# Why does $2P-PSP$ count unpaired electrons, even in singlet cyclobutadiene?

## Question

Let $P$ be the spin-summed density matrix in an atomic-orbital basis with overlap matrix $S$. A closed-shell determinant obeys $PSP=2P$, so $u=2P-PSP$ measures the defect in this idempotency relation. I want to read $N_D=\operatorname{Tr}(uS)$ as a number of effectively unpaired electrons.

Why is $N_D$ fixed by the spin for an unrestricted Hartree–Fock (UHF) determinant, but by the mixing coefficients for a two-configuration singlet, whose spin is zero? In what sense is one atom's share of $N_D$ a free valence? Can this be derived in two independent ways, and what does it give for the four π electrons of square cyclobutadiene?

## Answer

### Conventions and statement

Take a finite set of real, linearly independent basis functions $\chi_\mu$, each assigned to one atom. The state is real and normalised, with $N_\alpha\ge N_\beta$ electrons of the two spins. Write $N=N_\alpha+N_\beta$ and $M_S=(N_\alpha-N_\beta)/2$. Spin is measured in units of $\hbar$, and spin operators carry a hat to distinguish them from the overlap matrix. An orbital and its column of coefficients share one symbol.

The spin-summed one-particle density matrix is

$$\gamma(\mathbf r,\mathbf r')=\sum_{\mu\nu}P_{\mu\nu}\,\chi_\mu(\mathbf r)\chi_\nu(\mathbf r').$$

Its eigenfunctions, the natural orbitals $v_i$, satisfy $PSv_i=n_iv_i$ and $v_i^TSv_j=\delta_{ij}$. Each occupation $n_i$ is the sum of two spin-orbital occupations, so $0\le n_i\le2$.

Define the Mulliken share of $N_D$ on atom $A$ and the bond index between atoms $A$ and $B$ by

$$D_A=\sum_{\mu\in A}(uS)_{\mu\mu},\qquad W_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}(PS)_{\mu\nu}(PS)_{\nu\mu}.$$

The valence $V_A$ and the free valence $F_A$, the part of the valence not spent in bonds, are defined by

$$V_A=2\sum_{\mu\in A}(PS)_{\mu\mu}-W_{AA},\qquad F_A=V_A-\sum_{B\ne A}W_{AB}.$$

A two-configuration pair means the singlet

$$\Psi=c_1\,|\text{core}\;g\bar g|-c_2\,|\text{core}\;h\bar h|,\qquad c_1^2+c_2^2=1,$$

where a bar marks β spin, the core is doubly occupied, and $g$, $h$ and the core orbitals are orthonormal.

There are four statements to prove:

- **(a)** For any state, $N_D=\sum_i n_i(2-n_i)$.
- **(b)** For a UHF determinant, $N_D=2\big(\langle\hat S^2\rangle-M_S^2\big)$.
- **(c)** For a two-configuration pair, $N_D=8c_1^2c_2^2$.
- **(d)** For any state, correlated or not, $D_A=F_A$.

The weight in (a) is $n(2-n)=1-(1-n)^2$. It vanishes for an empty or doubly occupied orbital and reaches its maximum of 1 for a singly occupied one, which is the sense in which $N_D$ counts unpaired electrons.

### Route 1: traces and operator algebra

This route multiplies matrices and anticommutes operators, without constructing any special orbitals.

**The count.** Put $R=PS$, so that $uS=2R-R^2$. The trace of a polynomial in a matrix is the sum of that polynomial over its eigenvalues. The eigenvalues of $R$ are the $n_i$, so

$$N_D=2\operatorname{Tr}R-\operatorname{Tr}R^2=\sum_i n_i(2-n_i),$$

which is (a).

**The determinant.** Let the occupied α orbitals $a_i$ be orthonormal among themselves, and likewise the β orbitals $b_j$. Then

$$P^\alpha=\sum_i a_ia_i^T,\qquad P^\beta=\sum_j b_jb_j^T,\qquad P^\sigma SP^\sigma=P^\sigma .$$

With $P=P^\alpha+P^\beta$ and the spin density matrix $Q=P^\alpha-P^\beta$, the mixed products cancel in the sum

$$PSP+QSQ=2P^\alpha SP^\alpha+2P^\beta SP^\beta=2P.$$

The idempotency defect of a determinant is therefore the square of its spin density matrix:

$$u=QSQ. \tag{1}$$

Multiplying by $S$ and using $\operatorname{Tr}(P^\sigma S)=N_\sigma$ gives

$$N_D=N-2T,\qquad T=\operatorname{Tr}(P^\alpha SP^\beta S). \tag{2}$$

For the spin, start from $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$. Let $d^\dagger_{p\sigma}$ create an electron in orbital $p$ of the symmetrically orthogonalised basis, in which the density matrices are $\rho^\sigma=S^{1/2}P^\sigma S^{1/2}$. The raising operator is $\hat S_+=\sum_p d^\dagger_{p\alpha}d_{p\beta}$, and one anticommutation gives

$$\hat S_-\hat S_+=\sum_{pq}d^\dagger_{q\beta}d_{q\alpha}d^\dagger_{p\alpha}d_{p\beta}
=\hat N_\beta-\sum_{pq}\big(d^\dagger_{p\alpha}d_{q\alpha}\big)\big(d^\dagger_{q\beta}d_{p\beta}\big).$$

The determinant is a product of an α string and a β string of creation operators, so the expectation value of each term in the last sum factorises. The sum becomes $\operatorname{Tr}(\rho^\alpha\rho^\beta)=T$. Since $M_S+N_\beta=N/2$,

$$\langle\hat S^2\rangle=M_S(M_S+1)+N_\beta-T=M_S^2+\frac N2-T. \tag{3}$$

Eliminating $T$ between (2) and (3) gives (b).

**The pair.** The two determinants in $\Psi$ differ in two spin orbitals. By the Slater–Condon rules no one-electron operator connects them, so their density matrices add with weights $c_1^2$ and $c_2^2$:

$$P=2P_c+2c_1^2P_g+2c_2^2P_h .$$

Here $P_g=gg^T$, $P_h=hh^T$, and $P_c$ is the corresponding sum over the core. Orthonormality gives $P_XSP_Y=\delta_{XY}P_X$ for these three matrices. The core drops out of $u$, leaving

$$u=4c_1^2(1-c_1^2)P_g+4c_2^2(1-c_2^2)P_h=4c_1^2c_2^2\,(P_g+P_h).$$

Because $\operatorname{Tr}(P_gS)=\operatorname{Tr}(P_hS)=1$, the trace is $8c_1^2c_2^2$, which is (c).

**The atoms.** In $(R^2)_{\mu\mu}=\sum_\nu R_{\mu\nu}R_{\nu\mu}$, group the index $\nu$ by atoms and then sum over $\mu\in A$:

$$D_A=2\sum_{\mu\in A}R_{\mu\mu}-W_{AA}-\sum_{B\ne A}W_{AB}=F_A .$$

This is (d). Summing over atoms gives $\sum_AF_A=N_D$.

### Route 2: splitting the wavefunction into electron pairs

This route solves a general two-electron problem and assembles the many-electron state from such pairs. It uses none of equations (1) to (3).

**The count.** Regard $\gamma(\mathbf r,\mathbf r')$ as the kernel of an operator $\hat\gamma$. In the kernel of $\hat\gamma^2$, integration over the intermediate coordinate produces the overlap matrix, so its coefficient matrix is $PSP$. Hence $u$ is the coefficient matrix of $2\hat\gamma-\hat\gamma^2$, and the spectral theorem gives the density

$$u(\mathbf r)=\sum_i n_i(2-n_i)\,v_i(\mathbf r)^2. \tag{4}$$

Each natural orbital is normalised, so integration over space gives (a).

**Two electrons in two orbitals.** Take one α and one β electron in a plane spanned by two orthonormal orbitals. Their most general real state is

$$\sum_{p,q=1}^2C_{pq}\,d^\dagger_{p\alpha}d^\dagger_{q\beta}|0\rangle,\qquad \operatorname{Tr}(CC^T)=1 .$$

Tracing out either electron and adding the results gives the $2\times2$ density matrix $\gamma=CC^T+C^TC$. Its trace is 2, so its eigenvalues are $n$ and $2-n$. Both natural orbitals then have the same weight $n(2-n)=\det\gamma$, and the pair contributes $N_{\rm pair}=2\det\gamma$.

Split $C$ into a symmetric matrix $Z$ and an antisymmetric remainder:

$$C=Z+zJ,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad z=\frac{C_{12}-C_{21}}2 .$$

By the Pauli principle the symmetric spatial part is a singlet and the antisymmetric part is a triplet. The triplet has weight $2z^2$ and $\hat S^2$ eigenvalue 2, so $\langle\hat S^2\rangle_{\rm pair}=4z^2$.

Normalisation gives $\operatorname{Tr}Z^2=1-2z^2$, and the determinant of $C$ is $\delta=\det Z+z^2$. The terms linear in $z$ cancel between $CC^T$ and $C^TC$, leaving $\gamma=2(Z^2+z^2\mathbb 1)$. Therefore

$$\begin{aligned}\det\gamma&=4\big[(\det Z)^2+z^2\operatorname{Tr}Z^2+z^4\big]\\&=4\big[(\delta-z^2)^2+z^2(1-2z^2)+z^4\big]\\&=4\delta^2+4z^2(1-2\delta).\end{aligned}$$

The contribution of the pair is

$$N_{\rm pair}=8\delta^2+2(1-2\delta)\,\langle\hat S^2\rangle_{\rm pair}. \tag{5}$$

Equation (5) contains two sources of unpaired electrons: triplet admixture, and a coefficient matrix with $\delta\neq0$, which cannot be factorised into one α orbital times one β orbital.

**The pair.** For the two-configuration singlet, $C=\operatorname{diag}(c_1,-c_2)$, so $z=0$ and $\delta=-c_1c_2$. The core orbitals have $n=2$ and contribute nothing. Equation (5) gives $N_D=8c_1^2c_2^2$, which is (c).

**The determinant.** An orthogonal transformation among the occupied orbitals of one spin changes a determinant by at most a sign. Choose the α and β transformations from the singular value decomposition of the matrix $\langle a_i|b_j\rangle$, so that

$$\langle a_i|b_j\rangle=s_i\,\delta_{ij},\qquad 0\le s_i\le1 .$$

The determinant is now a product of $N_\beta$ pairs $(a_i,b_i)$ in mutually orthogonal subspaces, times $2M_S$ extra α orbitals orthogonal to all of them. Each block holds a fixed number of electrons, so $\hat\gamma$ has no elements between blocks and their contributions to $N_D$ add.

A pair with $s_i=1$ is a closed shell and contributes zero. For any other pair, choose axes in its plane so that $a_i=(1,0)^T$ and $b_i=(s_i,\sqrt{1-s_i^2})^T$. Then $C=a_ib_i^T$ has $\delta=0$ and $4z^2=1-s_i^2$, and (5) gives $N_{\rm pair}=2(1-s_i^2)$. Each extra α orbital has $n=1$ and contributes 1, so

$$N_D=2M_S+2\sum_{i=1}^{N_\beta}(1-s_i^2). \tag{6}$$

The total spin is the vector sum of the block spins. In a product state, each cross term of its square is a scalar product of two mean spin vectors. The mean spin vector of a pair is zero, because the pair is an eigenstate of its own $\hat S_z$ with eigenvalue zero. All cross terms therefore vanish. The extra electrons have parallel spins and form a state of total spin $M_S$, so

$$\langle\hat S^2\rangle=M_S(M_S+1)+\sum_{i=1}^{N_\beta}(1-s_i^2). \tag{7}$$

Subtracting $M_S^2$ from (7) and doubling reproduces (6), which proves (b).

**The atoms.** Resolve the overlap of two natural orbitals into atomic parts:

$$q^A_{ij}=\sum_{\mu\in A}(Sv_i)_\mu(v_j)_\mu,\qquad\sum_Aq^A_{ij}=\delta_{ij}.$$

Inserting $P=\sum_in_iv_iv_i^T$ into the definitions gives the atomic population $\sum_in_iq^A_{ii}$ and the bond index $W_{AB}=\sum_{ij}n_in_j\,q^A_{ji}q^B_{ij}$. Summing the bond index over all $B$, including $A$, removes the terms with $i\ne j$ and leaves $\sum_in_i^2q^A_{ii}$. Hence

$$F_A=\sum_in_i(2-n_i)\,q^A_{ii}. \tag{8}$$

Since $q^A_{ii}$ is the Mulliken share of orbital $v_i$ on $A$, the right side is the Mulliken share of the density (4). This proves (d).

### What each route assumes

**Both routes** obtain (a) and (d) from the conventions stated at the start, with no restriction on correlation. Neither uses the Hartree–Fock equations, so (b) holds for any determinant of pure α and pure β orbitals, optimised or not.

**Route 1** uses the determinant form twice: each spin block of the density matrix is idempotent in (1), and the α–β expectation value factorises in (3). For (c) it needs orthonormal orbitals and two configurations that differ by a double replacement. Along the way it yields the matrix identity $u=QSQ$.

**Route 2** needs a product of blocks in mutually orthogonal orbital subspaces, with each pair confined to two orbitals. For a determinant, the singular value decomposition supplies this structure. For a correlated pair it is a premise. Any real symmetric $C$ can be diagonalised by rotating the two orbitals, so (c) covers every real two-electron singlet in a plane.

**The free valence** in (d) depends on the bond index being built from the spin-summed $P$. Suppose instead that $\sum_{\mu\in A}\sum_{\nu\in B}(QS)_{\mu\nu}(QS)_{\nu\mu}$ is added to each $W_{AB}$ with $B\ne A$, at fixed $V_A$. For a determinant, (1) shows that this removes the two-centre terms from $D_A$ and leaves the free valence

$$F'_A=\sum_{\mu,\nu\in A}(QS)_{\mu\nu}(QS)_{\nu\mu}. \tag{9}$$

### Square cyclobutadiene

Model the π system by four electrons in four orthonormal orbitals, one per carbon, numbered around the ring. Take a Hubbard Hamiltonian with hopping $-t$ between neighbours and on-site repulsion $U$, with the assumed values $t$ = 2.5 eV and $U$ = 5 eV. The results below belong to this model.

The Hückel orbitals are

$$k=\tfrac12(1,1,1,1),\quad g=\tfrac12(1,1,-1,-1),\quad h=\tfrac12(1,-1,-1,1),\quad \ell=\tfrac12(1,-1,1,-1),$$

with energies $-2t$, $0$, $0$ and $2t$. Each state below has $P_{AA}=1$, so $V_A=1$, and has no bond index across the diagonals of the square.

**Two-configuration singlet.** With $k$ as the core, $P_{12}=c_1^2$ and $P_{14}=c_2^2$. The free valence computed from the bonds is

$$F_A=1-c_1^4-c_2^4=2c_1^2c_2^2,$$

one quarter of $N_D$, as (c) and (d) require. The configurations $k^2g^2$ and $k^2h^2$ have equal energy, because their orbital energies and site densities agree. They are coupled by $U\sum_Ag_A^2h_A^2=U/4>0$, so the lower combination has $c_1=c_2=1/\sqrt2$.

**Triplet.** Placing one α electron in each of $g$ and $h$ gives a determinant with $M_S=1$ and $\langle\hat S^2\rangle=2$. Its $P$ equals that of the singlet just found.

**UHF determinant with $M_S=0$.** Take the orbitals

$$a_1,\,b_1=k\cos\frac x2\pm\ell\sin\frac x2,\qquad a_2,\,b_2=\frac{g\pm h}{\sqrt2},$$

with the upper signs for α spin. They are already paired, with $s_1=\cos x$ and $s_2=0$. The spin population alternates around the ring as $\pm m$, with $m=(1+\sin x)/2$, and the energy is

$$E(x)=-4t\cos x+U(1-m^2).$$

Setting $dE/dx=0$ gives $8t\sin x=U(1+\sin x)\cos x$, whose root between $0$ and $\pi/2$ is $x$ = 0.317 rad. Equations (6) and (7) give $N_D=2(1+\sin^2x)$ and $\langle\hat S^2\rangle=1+\sin^2x$. Each neighbour element of $P$ is $\tfrac12\cos x$, so the bonds leave $F_A=1-\tfrac12\cos^2x=N_D/4$.

| State | $M_S$ | $\langle\hat S^2\rangle$ | $N_D$ | $W_{12}$ | $W_{14}$ | $F_A$ |
|---|---|---|---|---|---|---|
| Closed shell $k^2g^2$ | 0 | 0 | 0 | 1 | 0 | 0 |
| Two-configuration singlet | 0 | 0 | 2 | 1/4 | 1/4 | 1/2 |
| Triplet | 1 | 2 | 2 | 1/4 | 1/4 | 1/2 |
| UHF | 0 | 1.097 | 2.194 | 0.226 | 0.226 | 0.549 |

In the UHF state, the nonbonding pair contributes 2 to $N_D$, and the spin polarisation of the bonding pair adds $2\sin^2x$ = 0.194. The alternative convention (9) would give $F'_A=m^2$ = 0.430 in place of 0.549, and these smaller values do not add up to $N_D$.

The ratio $U/t$ alone fixes the UHF angle $x$, and the plot follows both free valences as it varies, with the table's value $U/t$ = 2.0 marked. At weak repulsion $F_A$ starts from the 1/2 of the two-configuration singlet and the triplet, and it rises towards 1 as the bonding pair becomes spin-polarised. The alternative $F'_A$ starts from 1/4 and stays below $F_A$, although the gap closes at strong repulsion.

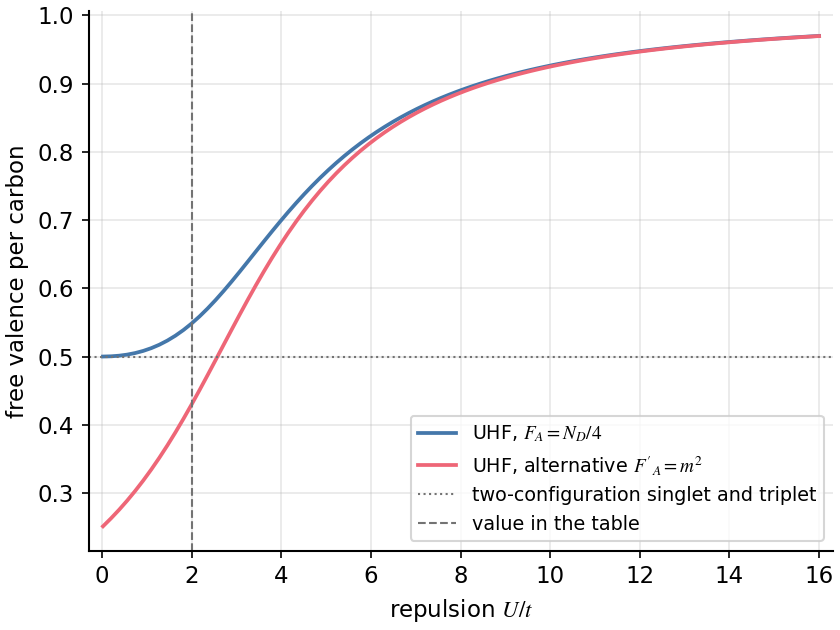

The singlet and the triplet share one $P$, so neither $N_D$ nor the free valences determine the spin. Applying (b) to the singlet would give zero instead of 2, which shows that its determinant premise cannot be dropped. In that singlet $z=0$ and $\delta=-1/2$, so both effectively unpaired electrons come from the term $8\delta^2$ of (5), and each carbon carries half an electron of free valence.